# How a line relaxes across a jog in its guide

A guide runs straight along $y$, shifts sideways by a step $s>0$ at $y=0$, and runs on straight. A block-copolymer line registered to this guide resists bending, so it spreads the shift over a finite length. This guide derives the shape of the line, its steepest slope and the energy of the jog. At each **Predict** prompt, cover the text below it and write down your answer before you read on.

## Premises and conventions

Let $u(y)$ be the sideways position of the line's centre. The sideways zero lies midway between the two guide segments, so the guide centre is at

$$u_0(y)=\begin{cases}+s/2, & y>0\\ -s/2, & y<0.\end{cases}$$

The derivation uses four premises.

1. **Bending.** The line has bending stiffness $K>0$, with unit energy times length. Slopes satisfy $u'^2\ll 1$, so the curvature is taken as $u''$ and the arc length as $dy$. Bending then costs $\tfrac12 K u''^2$ per length.
2. **Pinning.** A line displaced from its guide centre pays $\tfrac12 g\,(u-u_0)^2$ per length, with $g>0$ in energy per volume.
3. **Isolation.** $K$ and $g$ are uniform, and both guide segments extend to infinity.
4. **Equilibrium.** The line takes the shape of lowest energy, and these two costs are the whole energy of the model.

The energy of one line is therefore

$$E[u]=\int_{-\infty}^{\infty}\left[\frac K2\,u''^2+\frac g2\,(u-u_0)^2\right]dy. \tag{1}$$

The admissible shapes are continuous curves with finite $E$ and a square-integrable $u''$.

## Step 1: What must be continuous at the jog?

**Predict.** The guide jumps at $y=0$. May the line have a kink there?

It may not. For two points $y_1<y_2$, the Cauchy–Schwarz inequality gives

$$|u'(y_2)-u'(y_1)|=\left|\int_{y_1}^{y_2}u''\,dy\right|\le\sqrt{y_2-y_1}\,\left(\int_{y_1}^{y_2}u''^2\,dy\right)^{1/2}.$$

The last factor is bounded because the bending energy is finite. The slope difference therefore vanishes as the points approach each other. Both $u$ and $u'$ are continuous at $y=0$.

Two more conditions come from minimising the energy. Compare $u$ with a neighbouring admissible shape $u+\eta$. Since (1) is quadratic,

$$E[u+\eta]=E[u]+\int_{-\infty}^{\infty}\left[K u''\eta''+g(u-u_0)\eta\right]dy+\frac12\int_{-\infty}^{\infty}\left[K\eta''^2+g\eta^2\right]dy. \tag{2}$$

At a minimum, the part linear in $\eta$ must vanish. Otherwise a small $\eta$ of suitable sign would lower the energy.

Take first an $\eta$ that vanishes outside a finite interval, and seek a $u$ that is four times differentiable on each side of the jog. Write $[f]=f(0^+)-f(0^-)$ for a jump. Two integrations by parts on each half-line give

$$\int_{-\infty}^{\infty}K u''\eta''\,dy=\int_{y\neq0}K u''''\eta\,dy-K[u'']\,\eta'(0)+K[u''']\,\eta(0). \tag{3}$$

**Predict.** What follows from the freedom to choose $\eta$ away from the jog, and what from the freedom to choose $\eta(0)$ and $\eta'(0)$?

Choosing $\eta$ away from the jog gives the differential equation

$$K u''''+g\,(u-u_0)=0,\qquad y\neq0. \tag{4}$$

Choosing $\eta(0)$ and $\eta'(0)$ independently gives $[u''']=0$ and $[u'']=0$. Thus $u$, $u'$, $u''$ and $u'''$ are all continuous at the jog. The jump in $u_0$ appears in the fourth derivative: by (4), $[u'''']=gs/K$.

## Step 2: Solve on each side

Let $w=u-u_0$ be the line's displacement from its own guide. On each half-line $u_0$ is constant, so (4) becomes $K w''''+g w=0$. Define

$$b=\left(\frac14\,\frac gK\right)^{1/4},\qquad t=by. \tag{5}$$

The unit of $g/K$ is an inverse length to the fourth power, so $b$ is an inverse length and $t$ is a pure number.

**Predict.** Insert $w=e^{\lambda t}$. Are the values of $\lambda$ real, imaginary or complex?

The equation becomes $Kb^4\lambda^4+g=0$. Since $Kb^4=g/4$, this is $\lambda^4=-4$. From $(1+i)^2=2i$ follows $(1+i)^4=-4$, and multiplication by powers of $i$ gives all four roots:

$$\lambda=\pm1\pm i.$$

The solutions therefore oscillate while their amplitude grows or decays. A nonzero growing part would make the integral of $w^2$ diverge, so finite energy removes it on each side. What remains is

$$u=\begin{cases}\;\;\,\dfrac s2+e^{-t}(A\cos t+B\sin t), & y>0\\ -\dfrac s2+e^{t}(C\cos t+D\sin t), & y<0.\end{cases} \tag{6}$$

With definition (5), the decay rate and the wavenumber are both equal to $b$.

## Step 3: Match the two sides

There are four unknown constants and four continuity conditions. The derivatives at $t=0$ follow from the real and imaginary parts of $\lambda^n$, with $\lambda=-1+i$ on the right and $\lambda=1+i$ on the left.

| derivative with respect to $t$ at 0 | right side | left side |
|---|---|---|
| value | $s/2+A$ | $-s/2+C$ |
| first | $-A+B$ | $C+D$ |
| half the second | $-B$ | $D$ |
| half the third | $A+B$ | $-C+D$ |

**Predict.** The guide is odd about the jog. Which constants do you expect to vanish?

Set the columns equal, row by row:

- The value gives $C-A=s$.
- The second derivative gives $D=-B$.
- The first derivative then gives $-A+B=C-B$, so $B=(A+C)/2$.
- The third derivative gives $A+B=-C-B$, so $B=-(A+C)/2$.

The last two lines together require $B=0$ and $A+C=0$. Hence $D=0$, and with $C-A=s$ we obtain $A=-s/2$ and $C=s/2$. The shape is

$$\boxed{u(y)=\frac s2\left[1-e^{-by}\cos(by)\right],\quad y>0;\qquad u(-y)=-u(y).} \tag{7}$$

The odd symmetry has come out of the matching; it was not imposed. In particular, the line passes through $u(0)=0$, midway between the guide segments.

## Step 4: Confirm that this is the minimum

**Predict.** A stationary shape might be a maximum or a saddle. Which term of (2) decides?

First extend the vanishing of the linear term to every admissible $\eta$. Since $u$ and $u+\eta$ both have finite energy, $\eta''$ is square-integrable. The inequality of Step 1 then bounds the growth of $\eta'$ by a constant plus a multiple of $\sqrt{|y|}$, and one integration bounds that of $\eta$ by a polynomial in $\sqrt{|y|}$. In (7), $u''$ and $u'''$ decay exponentially, so the boundary terms at infinity vanish. The terms at the jog vanish by continuity, and the remaining integral vanishes by (4).

Equation (2) therefore reduces to

$$E[u+\eta]-E[u]=\frac12\int_{-\infty}^{\infty}\left[K\eta''^2+g\eta^2\right]dy\ge0.$$

Equality requires $\eta=0$. Shape (7) is the unique minimum among all admissible shapes.

## Step 5: Find the steepest slope

Differentiate (7) for $y>0$:

$$u'=\frac{sb}{2}\,e^{-t}(\cos t+\sin t),\qquad u''=-s b^2 e^{-t}\sin t. \tag{8}$$

**Predict.** Where is the line steepest?

At the jog, $u'(0)=sb/2$. To show that no other point is steeper, use $\sin 2t\le2t$ and $1+2t\le e^{2t}$ for $t\ge0$:

$$(\cos t+\sin t)^2=1+\sin2t\le1+2t\le e^{2t}.$$

The second inequality is strict for $t>0$. The factor $e^{-t}|\cos t+\sin t|$ is therefore below 1 away from the jog. Since $u$ is odd, $u'$ is even, and the same bound holds on the left. Thus

$$\boxed{|u'|_{\max}=\frac{bs}{2}\quad\text{at }y=0.} \tag{9}$$

**Predict.** Does the line approach its new guide from one side, or does it cross it?

It crosses where $\cos t=0$, first at $t=\pi/2$. By (8), the slope first vanishes at $t=3\pi/4$, where the line lies beyond the guide centre by

$$u-\frac s2=\frac{s}{2}\,\frac{e^{-3\pi/4}}{\sqrt2}. \tag{10}$$

This overshoot is 6.70 percent of $s/2$, whatever the values of $K$ and $g$. Later turning points follow at intervals of $\pi$ in $t$. Their displacements from the guide alternate in sign and shrink by a factor $e^{-\pi}$ each time.

## Step 6: Add up the energy

The energy density is even in $y$, so each contribution is twice its value on the right. Two integrals are needed. With $\sin^2t=(1-\cos2t)/2$, $\cos^2t=(1+\cos2t)/2$ and

$$\int_0^\infty e^{-2t}\,dt=\frac12,\qquad \int_0^\infty e^{-2t}\cos2t\,dt=\frac{2}{2^2+2^2}=\frac14,$$

they are

$$\int_0^\infty e^{-2t}\sin^2t\,dt=\frac18,\qquad \int_0^\infty e^{-2t}\cos^2t\,dt=\frac38.$$

The bending energy follows from $u''$ in (8) and $dy=dt/b$:

$$E_{\rm bend}=2\cdot\frac K2\cdot s^2b^4\cdot\frac1b\cdot\frac18=\frac{K b^3s^2}{8}.$$

The pinning energy follows from $w=-(s/2)e^{-t}\cos t$ and $Kb^4=g/4$:

$$E_{\rm pin}=2\cdot\frac g2\cdot\frac{s^2}{4}\cdot\frac1b\cdot\frac38=\frac{3gs^2}{32b}=\frac{3Kb^3s^2}{8}.$$

Their sum is the energy of one jog in one line, measured from a line on a straight guide:

$$\boxed{E=\frac{K b^3s^2}{2}=\frac{K^{1/4}g^{3/4}s^2}{4\sqrt2}.} \tag{11}$$

The second form follows from $b^3=(g/K)^{3/4}/4^{3/4}$ and $4^{3/4}=2\sqrt2$.

**Predict.** Pinning holds three times as much energy as bending. Can you obtain this ratio without the integrals?

Stretch the solution along $y$ by a factor $\mu>0$, to $u(y/\mu)$. The guide step is unchanged by this stretch, because $u_0(y/\mu)=u_0(y)$. Each second derivative gains $\mu^{-2}$ and the integration length gains $\mu$, so the energy becomes

$$E(\mu)=\mu^{-3}E_{\rm bend}+\mu E_{\rm pin}.$$

The true shape is the minimum, so $dE/d\mu=0$ at $\mu=1$. This gives $-3E_{\rm bend}+E_{\rm pin}=0$, in agreement with the integrals.

**Predict.** If $g$ is multiplied by $2^4$ at fixed $K$ and $s$, what happens to the relaxation length $1/b$, the steepest slope and the energy?

By (5), $b$ doubles. The relaxation length halves, the slope doubles by (9), and the energy rises by a factor 8 by (11). Stronger pinning confines the shift to a shorter stretch and raises the cost of the jog.

## Numerical illustration: a stitching step under a lamellar film

An electron-beam stitching error displaces all guides on one side of a field boundary by $s=$ 3 nm. The film above is modelled on lamellar PS-b-PMMA with a period $L_0=$ 25 nm, one guide per period. The model uses three assumed parameters:

- annealing temperature $T=$ 500 K;
- bending stiffness per line $K=$ 500 $k_BT\,$nm;
- pinning constant $g=$ 0.1 $k_BT/$nm³.

The numbers below are results of this model.

**Predict.** Could the step make a line closer to a neighbouring guide than to its own?

By (7), the line is never farther than $s/2$ from its own guide centre. Every other guide centre is at least $L_0-s/2$ away, which is larger because $s<L_0$. Its own guide stays the nearest.

Equation (5) gives $b=$ 0.0841 nm⁻¹, hence a relaxation length $1/b=$ 11.9 nm. Equations (7) and (8) give the shape on the right of the jog:

| $by$ | $y$ (nm) | $u$ (nm) | $u'$ |
|---|---|---|---|
| $0$ | 0 | 0 | 0.126 |
| $\pi/4$ | 9.34 | 1.02 | 0.0813 |
| $\pi/2$ | 18.7 | 1.50 | 0.0262 |
| $3\pi/4$ | 28.0 | 1.60 | 0 |
| $\pi$ | 37.4 | 1.56 | −0.00545 |

The line first meets its guide centres at $by=\pm\pi/2$, so the main crossover is $\pi/b=$ 37.4 nm long. The overshoot beyond the guide is 0.101 nm.

The line passes smoothly from one guide segment to the other, and outside the marked crossings at $by=\pm\pi/2$ it bulges slightly beyond the guide centre. The plot shows shape (7) together with the guide centre $u_0(y)$, for $s=$ 3 nm, $K=$ 500 $k_BT\,$nm and $g=$ 0.1 $k_BT/$nm³.

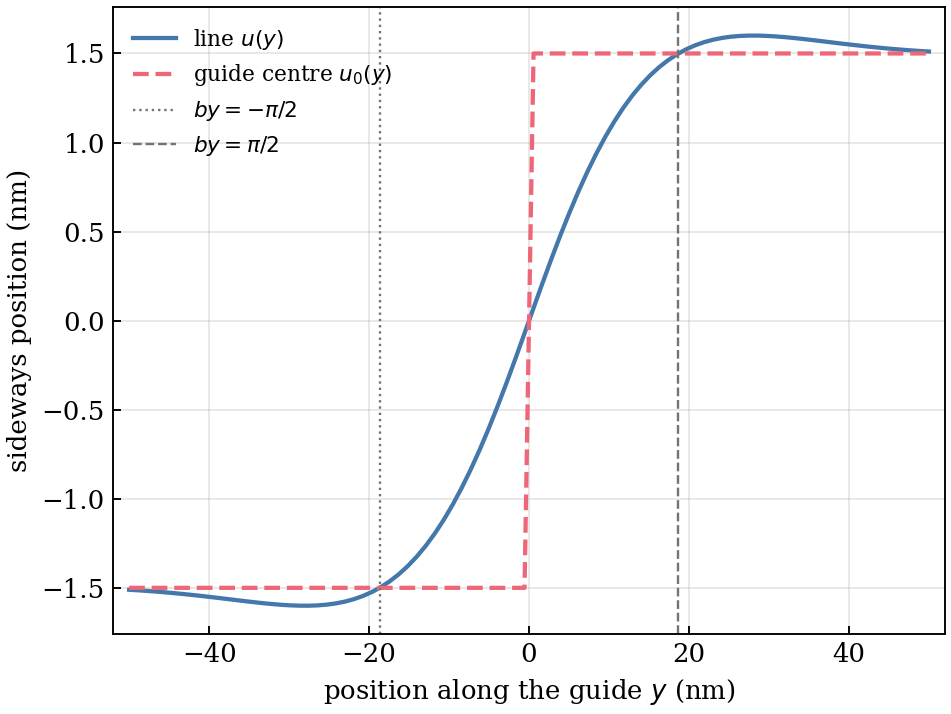

The steepest slope is $bs/2=$ 0.126, a tilt of 7.19 degrees. Its square is 0.0159, consistent with the small-slope premise.

**Predict.** All lines shift by the same $u(y)$. Does their perpendicular spacing stay equal to $L_0$?

Their sideways separation stays $L_0$, but their tangents at a given $y$ are parallel and tilted by an angle $\theta$ with $\tan\theta=u'$. The perpendicular distance between these tangents is

$$L_0\cos\theta=\frac{L_0}{\sqrt{1+u'^2}}.$$

At the jog it falls from 25 nm to 24.8 nm.

Finally, (11) gives the energy of the jog per line:

$$E=\frac{Kb^3s^2}{2},$$

which equals 1.34 $k_BT$, or 57.6 meV. Bending contributes 14.4 meV and pinning 43.2 meV.